# Angle-averaged adiabatic Hamiltonian on a curved reaction path

A vibration transverse to a curved reaction path changes the kinetic energy of motion along the path. This page derives the one-dimensional Hamiltonian obtained when that vibration stays in state $n$ and its phase is averaged out. It also derives the first term that the average omits, and evaluates both for a model of Cl + HCl.

## Premises and conventions

1. **Coordinates.** The motion is classical and takes place in a plane of two mass-weighted Cartesian coordinates $\mathbf X$, with kinetic energy $|\dot{\mathbf X}|^2/2$. Lengths have the unit amu$^{1/2}$ Å.
2. **Path and potential.** The reaction path is a smooth curve $\mathbf a(s)$ with arc length $s$, and a prime means $d/ds$. At a displacement $Q$ along the normal, the potential is $V_0(s)+\omega(s)^2Q^2/2$, with angular frequency $\omega>0$.
3. **Unique labels.** The pair $(s,Q)$ labels the points of the strip swept by the vibration one to one.
4. **Adiabatic motion.** The coordinate $s$ and its momentum change little during one vibrational period. By the adiabatic theorem, the vibrational action $I$, computed with these two frozen, is conserved, and the energy at fixed $I$ is the Hamiltonian of the slow motion. We quantise the action as $I=(n+\tfrac12)\hbar$, with $n=0,1,2,\dots$
5. **Order of expansion.** The result is kept to first order in the square of the path momentum and to first order in $\omega'$. The curvature is kept to all orders.

## Step 1: the Hamiltonian in path coordinates

Let $\mathbf t=\mathbf a'$ be the unit tangent and $\mathbf e$ the unit normal. The Frenet equations $\mathbf t'=\kappa\mathbf e$ and $\mathbf e'=-\kappa\mathbf t$ define the signed curvature $\kappa(s)$, and the centre of curvature lies at $Q=1/\kappa$. Differentiating $\mathbf X=\mathbf a(s)+Q\,\mathbf e(s)$ with respect to time gives

$$\dot{\mathbf X}=(1-\kappa Q)\,\dot s\,\mathbf t+\dot Q\,\mathbf e .$$

Since $\mathbf t$ and $\mathbf e$ are orthonormal, the kinetic energy is $\tfrac12(1-\kappa Q)^2\dot s^2+\tfrac12\dot Q^2$. The Jacobian of the coordinates is $1-\kappa Q$, and premise 3 requires that it not change sign in the strip.

The conjugate momenta are $\tilde p_s=(1-\kappa Q)^2\dot s$ and $P=\dot Q$. The Legendre transformation then gives the reaction-path Hamiltonian

$$H=\frac{\tilde p_s^{\,2}}{2(1-\kappa Q)^2}+\frac{P^2}{2}+\frac{\omega^2Q^2}{2}+V_0(s). \tag{1}$$

## Step 2: action and angle of the oscillator

We replace $(Q,P)$ by an angle $q$ and an action $J$. Because $\omega$ depends on $s$, a canonical transformation must change the path momentum as well. Take the generating function

$$S(Q,q,s,p_s)=s\,p_s+\tfrac12\,\omega(s)\,Q^2\cot q .$$

It leaves $s$ unchanged, since $\partial S/\partial p_s=s$. The relations $J=-\partial S/\partial q$ and $P=\partial S/\partial Q$ give

$$Q=A\sin q,\qquad P=\omega A\cos q,\qquad A^2=\frac{2J}{\omega}, \tag{2}$$

so $A$ is the amplitude and the oscillator energy is $\omega J$. The remaining relation is

$$\tilde p_s=\frac{\partial S}{\partial s}=p_s+\frac{J\omega'}{\omega}\sin q\cos q .$$

With the dimensionless curvature $x=\kappa A$, equation (1) becomes

$$H=\frac12\left(p_s+\frac{J\omega'}{\omega}\sin q\cos q\right)^2 f+\omega J+V_0,\qquad f(J,q)=\frac1{(1-x\sin q)^2}. \tag{3}$$

We take $|x|<1$, so that $f$ is finite at every angle.

## Step 3: eliminating the angle

Write $\langle\cdots\rangle=(2\pi)^{-1}\int_0^{2\pi}\cdots\,dq$. With $s$ and $p_s$ frozen, the orbit of energy $E$ is a curve $J(q)$, and the conserved action of premise 4 is $I=\langle J(q)\rangle$.

The substitution $q\to\pi-q$ leaves $f$ unchanged and reverses the sign of $\sin q\cos q$. It therefore acts on (3) like a change of sign of $\omega'$, while leaving any average over a full period unchanged. Hence $I$ is even in $\omega'$ and has no first-order term, and premise 5 lets us drop $\omega'$ from (3).

Define $\lambda=p_s^2/2$ and $J_0=(E-V_0)/\omega$. The orbit then obeys $J=J_0-(\lambda/\omega)f(J,q)$. Inserting this equation into itself gives

$$J(q)=J_0-\frac{\lambda}{\omega}f+\frac{\lambda^2}{\omega^2}\,f\,\partial_Jf+O(\lambda^3),$$

with $f$ and its derivative evaluated at $J_0$. Its average is

$$I=J_0-\frac{\lambda}{\omega}\langle f\rangle+\frac{\lambda^2}{2\omega^2}\,\partial_J\langle f^2\rangle+O(\lambda^3).$$

We now solve for $J_0$. To first order, $J_0=I+(\lambda/\omega)\langle f\rangle$. Using this in the argument of $\langle f\rangle$ adds $(\lambda/\omega)^2\langle f\rangle\,\partial_J\langle f\rangle$ to $J_0$ at second order. With $E=V_0+\omega J_0$,

$$E=V_0+\omega I+\lambda\langle f\rangle-\frac{\lambda^2}{2\omega}\,\partial_J\!\left(\langle f^2\rangle-\langle f\rangle^2\right)+O(\lambda^3), \tag{4}$$

where the averages are now taken at $J=I$. The angle average of the kinetic term is thus the first-order term of the energy at fixed action.

## Step 4: the averages

Introduce an auxiliary parameter $b>|x|$. A shift of the angle turns $\sin q$ into $\cos q$, and the substitution $u=\tan(q/2)$ gives

$$\left\langle\frac1{b-x\sin q}\right\rangle=\frac1\pi\int_{-\infty}^{\infty}\frac{du}{(b-x)+(b+x)u^2}=\frac1{\sqrt{b^2-x^2}} .$$

The integrand is smooth for $b>|x|$, so we may differentiate under the integral. Applying $-\partial_b$ raises the power of the denominator to 2, and applying $-\partial_b^3/6$ raises it to 4. At $b=1$ the results are

$$F(x)\equiv\langle f\rangle=\frac1{(1-x^2)^{3/2}},\qquad \langle f^2\rangle=\frac{1+\tfrac32x^2}{(1-x^2)^{7/2}} . \tag{5}$$

## Result

Insert (5) and $I=(n+\tfrac12)\hbar$ into (4), and keep the first order in $\lambda$:

$$\boxed{H_n(s,p_s)=\frac{p_s^2}{2}\left[1-\kappa^2A^2\right]^{-3/2}+V_a(n,s)} \tag{6}$$

The adiabatic potential and the amplitude are

$$V_a(n,s)=V_0(s)+\left(n+\tfrac12\right)\hbar\omega(s),\qquad A^2=\frac{(2n+1)\hbar}{\omega(s)} .$$

Equation (6) holds under premises 1 to 5, wherever $|\kappa A|<1$.

## Consequences

**Small curvature.** Expanding (5) gives $F=1+\tfrac32\kappa^2A^2+O(\kappa^4)$. The correction is of second order in $\kappa$, because the linear term $2x\sin q$ of $f$ averages to zero.

**Effective mass.** Hamilton's equation $\dot s=Fp_s$ shows that the path coordinate has the mass $1/F\le1$. Near a maximum at $s^\ddagger$, write $V_a=V_a^\ddagger-\Omega^2(s-s^\ddagger)^2/2$. The linearised motion is $\ddot s=F\Omega^2(s-s^\ddagger)$, with $F$ taken at $s^\ddagger$. Curvature therefore multiplies the magnitude of the imaginary barrier frequency by $\sqrt F$.

**Thermal flux.** At temperature $T$, the classical one-way flux that (6) gives through a surface of fixed $s$ is proportional to

$$\int_0^\infty dp_s\,Fp_s\,e^{-H_n/k_BT}=k_BT\,e^{-V_a(n,s)/k_BT}.$$

The factor $F$ cancels. The variational transition state of state $n$, which minimises this flux, lies at the maximum of $V_a$.

**Divergence.** As $|\kappa A|\to1$, the inner turning point of the oscillator reaches the centre of curvature. The Jacobian vanishes there, and $F$ diverges. For $|\kappa A|\ge1$ the average of $f$ does not exist. In (1), however, an orbit with finite energy and $\tilde p_s\ne0$ cannot reach $Q=1/\kappa$. The divergence thus belongs to the expansion about the unperturbed oscillator.

## The first omitted term

Since $x^2=2J\kappa^2/\omega$, we have $\partial_J=(2\kappa^2/\omega)\,\partial/\partial(x^2)$. With (5), the second-order term of (4) is

$$\Delta H=-\frac{\kappa^2p_s^4}{4\omega^2}\,D(x),\qquad D(x)=\frac{5+\tfrac{15}{4}x^2}{(1-x^2)^{9/2}}-\frac{3}{(1-x^2)^4}. \tag{7}$$

At small curvature $D\to2$, so $\Delta H\to-\kappa^2p_s^4/(2\omega^2)$. This equals the energy gained when the linear term $\kappa Qp_s^2$ of (1) displaces the oscillator to $Q=-\kappa p_s^2/\omega^2$, on the outside of the bend. It is of the same order in $\kappa$ as the retained correction $\tfrac34\kappa^2A^2p_s^2$, and the ratio of their magnitudes is $p_s^2/(3\omega I)$. Premise 5 is therefore a condition on the path momentum even for a gentle bend.

For general $x$, compare (7) with the averaged kinetic energy $K=Fp_s^2/2$:

$$\frac{|\Delta H|}{K}=C(x)\,\frac{K}{\omega I},\qquad C(x)=\frac{x^2}{2}\left[\frac{5+\tfrac{15}{4}x^2}{(1-x^2)^{3/2}}-\frac{3}{1-x^2}\right]. \tag{8}$$

The coefficient $C$ behaves as $x^2$ for small $x$ and as $\tfrac{35}{8}(1-x^2)^{-3/2}$ for $|x|\to1$. The range of $K$ in which $|\Delta H|\ll K$ thus shrinks to zero as $F$ diverges.

## Illustration: a collinear model of Cl + HCl

Take the masses $m_{\rm H}$ = 1.008 amu and $m_{\rm Cl}$ = 34.97 amu. Let $r$ be the bond length of the reactant HCl, and $R$ the distance from its centre of mass to the incoming Cl. Then $\mathbf X=(\sqrt{\mu_R}\,R,\sqrt{\mu_r}\,r)$, with

$$\mu_r=\frac{m_{\rm H}m_{\rm Cl}}{m_{\rm H}+m_{\rm Cl}},\qquad \mu_R=\frac{m_{\rm Cl}(m_{\rm H}+m_{\rm Cl})}{m_{\rm H}+2m_{\rm Cl}} .$$

The reactant valley keeps $r$ fixed. The product valley keeps the new bond length $R-r\,m_{\rm Cl}/(m_{\rm H}+m_{\rm Cl})$ fixed. The angle $\beta$ between the valleys therefore obeys

$$\tan\beta=\sqrt{\frac{\mu_r}{\mu_R}}\;\frac{m_{\rm H}+m_{\rm Cl}}{m_{\rm Cl}},\qquad\text{or}\qquad\cos\beta=\frac{m_{\rm Cl}}{m_{\rm H}+m_{\rm Cl}} .$$

This gives $\beta$ = 13.6°. The path runs in along one valley and out along the other, so its tangent turns through $\pi-\beta$ = 2.90 rad.

We assume that this turn is spread over a path length $L$, and that the curvature at the top of $V_a$ equals the mean value $\kappa=(\pi-\beta)/L$. We also assume a transverse wavenumber $\omega/(2\pi c)$ of 350 cm$^{-1}$ at that point. The results below belong to this model.

For $n=0$, the vibrational energy is $\omega I$ = 21.7 meV and the amplitude is $A$ = 0.310 amu$^{1/2}$ Å. The table takes three assumed values of $L$. Its last column is $K_*=\omega I/(10C)$, the kinetic energy at which the omitted term (7) reaches one tenth of $K$.

| $L$ (amu$^{1/2}$ Å) | $\kappa A$ | $1+\tfrac32\kappa^2A^2$ | $F$ | $C$ | $K_*$ (meV) |
|---|---|---|---|---|---|
| 3 | 0.300 | 1.14 | 1.15 | 0.129 | 16.8 |
| 1.5 | 0.601 | 1.54 | 1.96 | 1.40 | 1.55 |
| 1 | 0.901 | 2.22 | 12.3 | 33.8 | 0.0642 |

For the tightest bend, the radius of curvature is 0.344 amu$^{1/2}$ Å. Equation (6) gives an effective mass of 0.0812 and raises the barrier frequency by a factor of 3.51. The second-order expansion in $\kappa$ recovers 18 % of $F$, and the omitted term stays below one tenth of $K$ for $K$ below 0.0642 meV.

At this curvature, the ground state would reach $\kappa A=1$ if the wavenumber were lowered to 284 cm$^{-1}$. At the assumed wavenumber, the state $n=1$ has an amplitude larger by $\sqrt3$ and $\kappa A$ = 1.56, so its angle average does not exist.

The plot below compares the full factor $F$ with its second-order expansion as a function of $\kappa A$, with vertical lines at the three bends of the table ($L$ in amu$^{1/2}$ Å, for $n=0$ and 350 cm$^{-1}$). The two curves nearly coincide at the gentlest bend, $\kappa A$ = 0.300, and have clearly separated at $\kappa A$ = 0.601. As $\kappa A\to1$, $F$ diverges while the expansion stays finite.

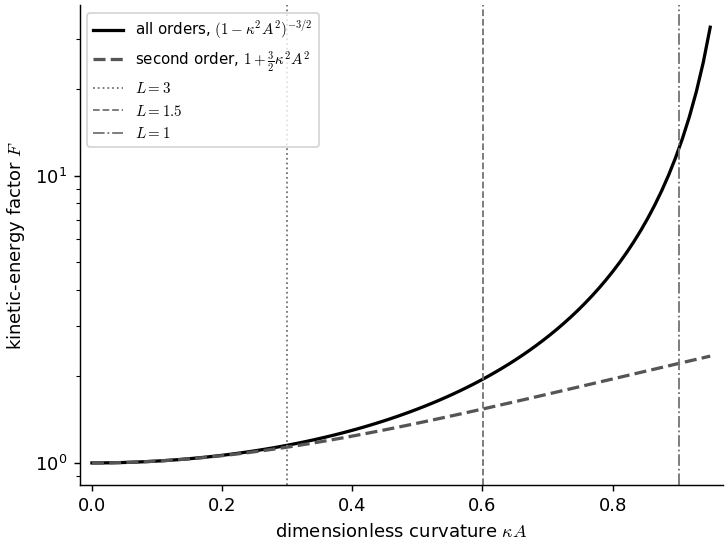

